# When adsorbed oxygen alters the release of GeO

An O₂ molecular beam strikes Ge(100) at 550 °C. Oxygen sticks, leaves as GeO, and takes germanium with it. How does the steady etch rate respond if the release of GeO depends on how much oxygen is already present?

## Start with a constant release rate

Conventions:

- $F$ is the flux of O₂ molecules per unit area.
- $s_0$ is their sticking probability on the clean surface.
- $N_s$ is the number of adsorption sites per unit area, held constant as the surface recedes.
- $\theta$ is the fraction of sites holding an oxygen atom.
- $N_{\mathrm{Ge}}$ is the number of germanium atoms per unit volume.

Each adsorbing molecule needs two empty sites. With randomly arranged oxygen, both are empty with probability $(1-\theta)^2$. Each oxygen atom leaves in one GeO molecule, at rate $k$ per adsorbed atom, and there is no other loss.

**Predict:** how many oxygen atoms does one adsorption event add to the balance?

It adds two, so

$$N_s\frac{d\theta}{dt}=2s_0F(1-\theta)^2-kN_s\theta .$$

In the steady state, with $a=kN_s/(4s_0F)$,

$$(1-\theta)^2=2a\theta
\quad\Longrightarrow\quad
\theta^2-2(1+a)\theta+1=0 .$$

The two roots have product 1. The one below 1 is the coverage:

$$\theta_0=1+a-\sqrt{a^2+2a}.$$

Each GeO molecule removes one germanium atom, so the surface recedes at

$$v_0=\frac{kN_s\theta_0}{N_{\mathrm{Ge}}}.$$

## Find the assumption

**Predict:** which step would fail if $k$ depended on $\theta$?

The balance itself would survive. The step to a quadratic equation would not, because $a$ would then contain the unknown coverage. The assumption under study is therefore that **$k$ is independent of coverage**.

To drop it, let the desorption barrier change linearly with coverage, $E(\theta)=E_0-w\theta$, and keep the Arrhenius prefactor constant. Then

$$k(\theta)=k_0e^{u\theta},\qquad u=\frac{w}{k_BT}.$$

Here $k_0$ is the rate at vanishing coverage, and $k_B$ is Boltzmann's constant. A positive $w$ means that adsorbed oxygen lowers the barrier. The random arrangement and all other premises stay in place. From here on, $a$ and $\theta_0$ are evaluated with $k=k_0$.

## Derive the first correction

**Predict:** for positive $w$, does the coverage rise or fall? Does the etch rate move the same way?

Write $\kappa=\ln(k/k_0)$ for the small logarithmic change in the release rate. The steady balance becomes

$$2\ln(1-\theta)=\ln(2a\theta)+\kappa .$$

Expand about $\theta_0$, with $\theta=\theta_0+\delta\theta$ and fixed flux:

$$-\frac{2\,\delta\theta}{1-\theta_0}=\frac{\delta\theta}{\theta_0}+\kappa .$$

Collecting the terms in $\delta\theta$ gives

$$\delta\theta\,\frac{1+\theta_0}{\theta_0(1-\theta_0)}=-\kappa,
\qquad
\frac{\delta\theta}{\theta_0}=-\kappa\,\frac{1-\theta_0}{1+\theta_0}.$$

The coverage falls. The recession speed is proportional to $k\theta$, so its relative change is the sum of two opposing parts:

$$\frac{\delta v}{v_0}=\kappa+\frac{\delta\theta}{\theta_0}
=\kappa\,\frac{2\theta_0}{1+\theta_0}.$$

The etch rate rises. Now insert $\kappa=u\theta$. Replacing $\theta$ by $\theta_0$ here changes $\kappa$ by $u\,\delta\theta$, which is of order $u^2$. To first order in $u$,

$$\boxed{\frac{\delta\theta}{\theta_0}=-u\,\frac{\theta_0(1-\theta_0)}{1+\theta_0},
\qquad
\frac{\delta v}{v_0}=u\,\frac{2\theta_0^2}{1+\theta_0}}$$

**Pause:** why does the speed correction begin with $\theta_0^2$, although the change in $k$ begins with $\theta_0$?

At low coverage, nearly every site is empty and the oxygen supply sets the speed. Faster release then lowers the coverage by almost the same fraction, and the two changes cancel at first order in $\theta_0$. The remaining gain comes from the extra empty sites, which let more oxygen adsorb.

## Put in the beam

Take a flux of 10¹⁶ cm⁻² s⁻¹. The remaining inputs are assumed parameters of a model surface:

| Assumed parameter | Value |
|---|---:|
| $s_0$ | 0.02 |
| $N_s$ | 6 × 10¹⁴ cm⁻² |
| $N_{\mathrm{Ge}}$ | 4.4 × 10²² cm⁻³ |
| $k_0$ at the beam experiment's temperature | 1 s⁻¹ |
| $w$ | 50 meV |

These give $a=$ 0.750, $\theta_0=$ 0.314 and $u=$ 0.705.

**Predict:** use the boxed formulas to estimate both changes before reading on.

The first correction lowers the coverage by 11.6 percent and raises the recession speed by 10.6 percent.

The full balance, $(1-\theta)^2=2a\theta e^{u\theta}$, can also be solved numerically. Comparing the three calculations shows what the first-order step does:

| Calculation | $\theta$ | Recession speed (nm/s) |
|---|---:|---:|
| Constant $k=k_0$ | 0.314 | 0.0428 |
| With first correction | 0.278 | 0.0473 |
| Full balance | 0.282 | 0.0469 |

The full changes are a fall of 10.2 percent in coverage and a rise of 9.54 percent in speed. The first correction has the right signs and slightly overstates both changes. These sizes belong to the model, since they depend on its assumed parameters.

The relative changes in recession speed and coverage, each measured from the result for constant $k=k_0$, are plotted against the O₂ flux at 550 °C, with $s_0=$ 0.02, $N_s=$ 6 × 10¹⁴ cm⁻², $k_0=$ 1 s⁻¹ and $w=$ 50 meV held fixed. The speed gain grows throughout the plotted range, while the fall in coverage is largest at an intermediate flux. Toward the highest fluxes, the first correction understates the speed gain instead of overstating it.

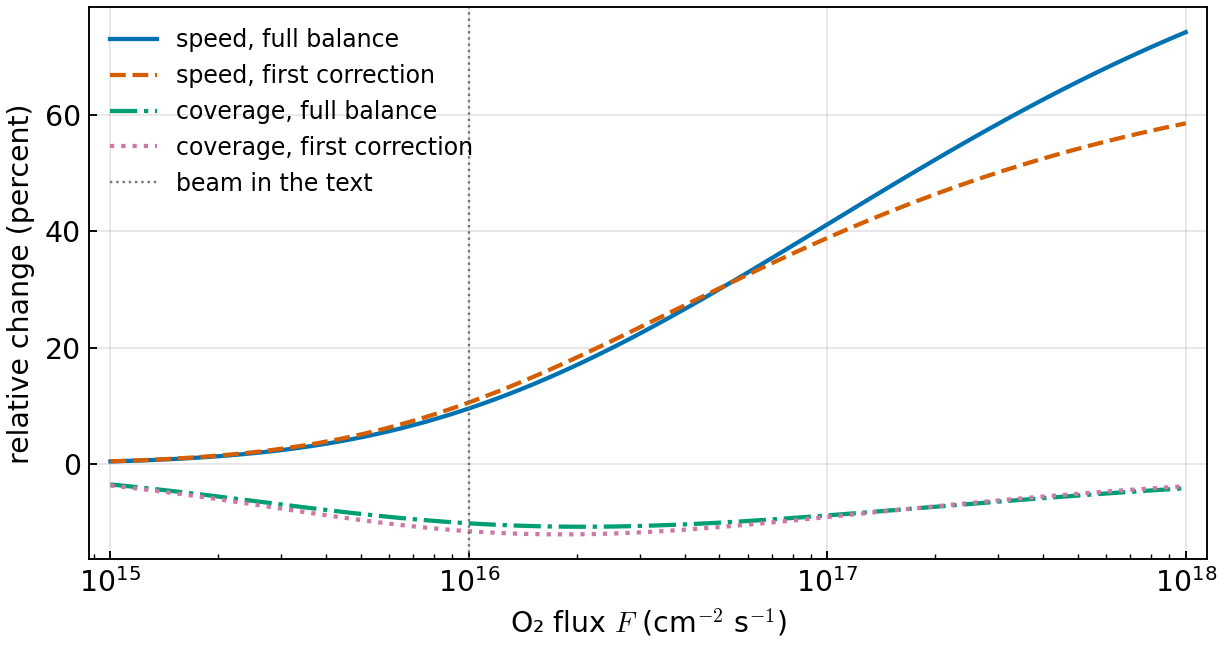

## Change what $k$ means

So far, the constant rate was the rate at vanishing coverage. Suppose instead that $k$ was deduced from a steady etch at coverage $\theta_*$ and the same temperature. Call this value $k_*$, and now calculate $a$ and $\theta_0$ with it.

**Predict:** what happens to the correction if the new beam gives the same coverage, $\theta_0=\theta_*$?

The barrier law now reads

$$k(\theta)=k_*e^{u(\theta-\theta_*)},$$

so to first order $\kappa=u(\theta_0-\theta_*)$. The earlier derivation gives

$$\frac{\delta v}{v_0}=\frac{2u\,\theta_0(\theta_0-\theta_*)}{1+\theta_0}.$$

The correction vanishes at the calibration coverage. It is positive when the new coverage is higher and negative when it is lower, provided $w>0$.

**Try it:** let $k_*$ have the same numerical value as the assumed $k_0$, but let it come from a calibration at one tenth of the beam flux. What is the speed correction at the full flux?

At one tenth of the flux, $a$ is ten times larger. The coverage formula gives $\theta_*=$ 0.0590, and the first correction to the speed at full flux is 8.58 percent. It is smaller than before because the calibrated rate already includes the barrier change up to $\theta_*$.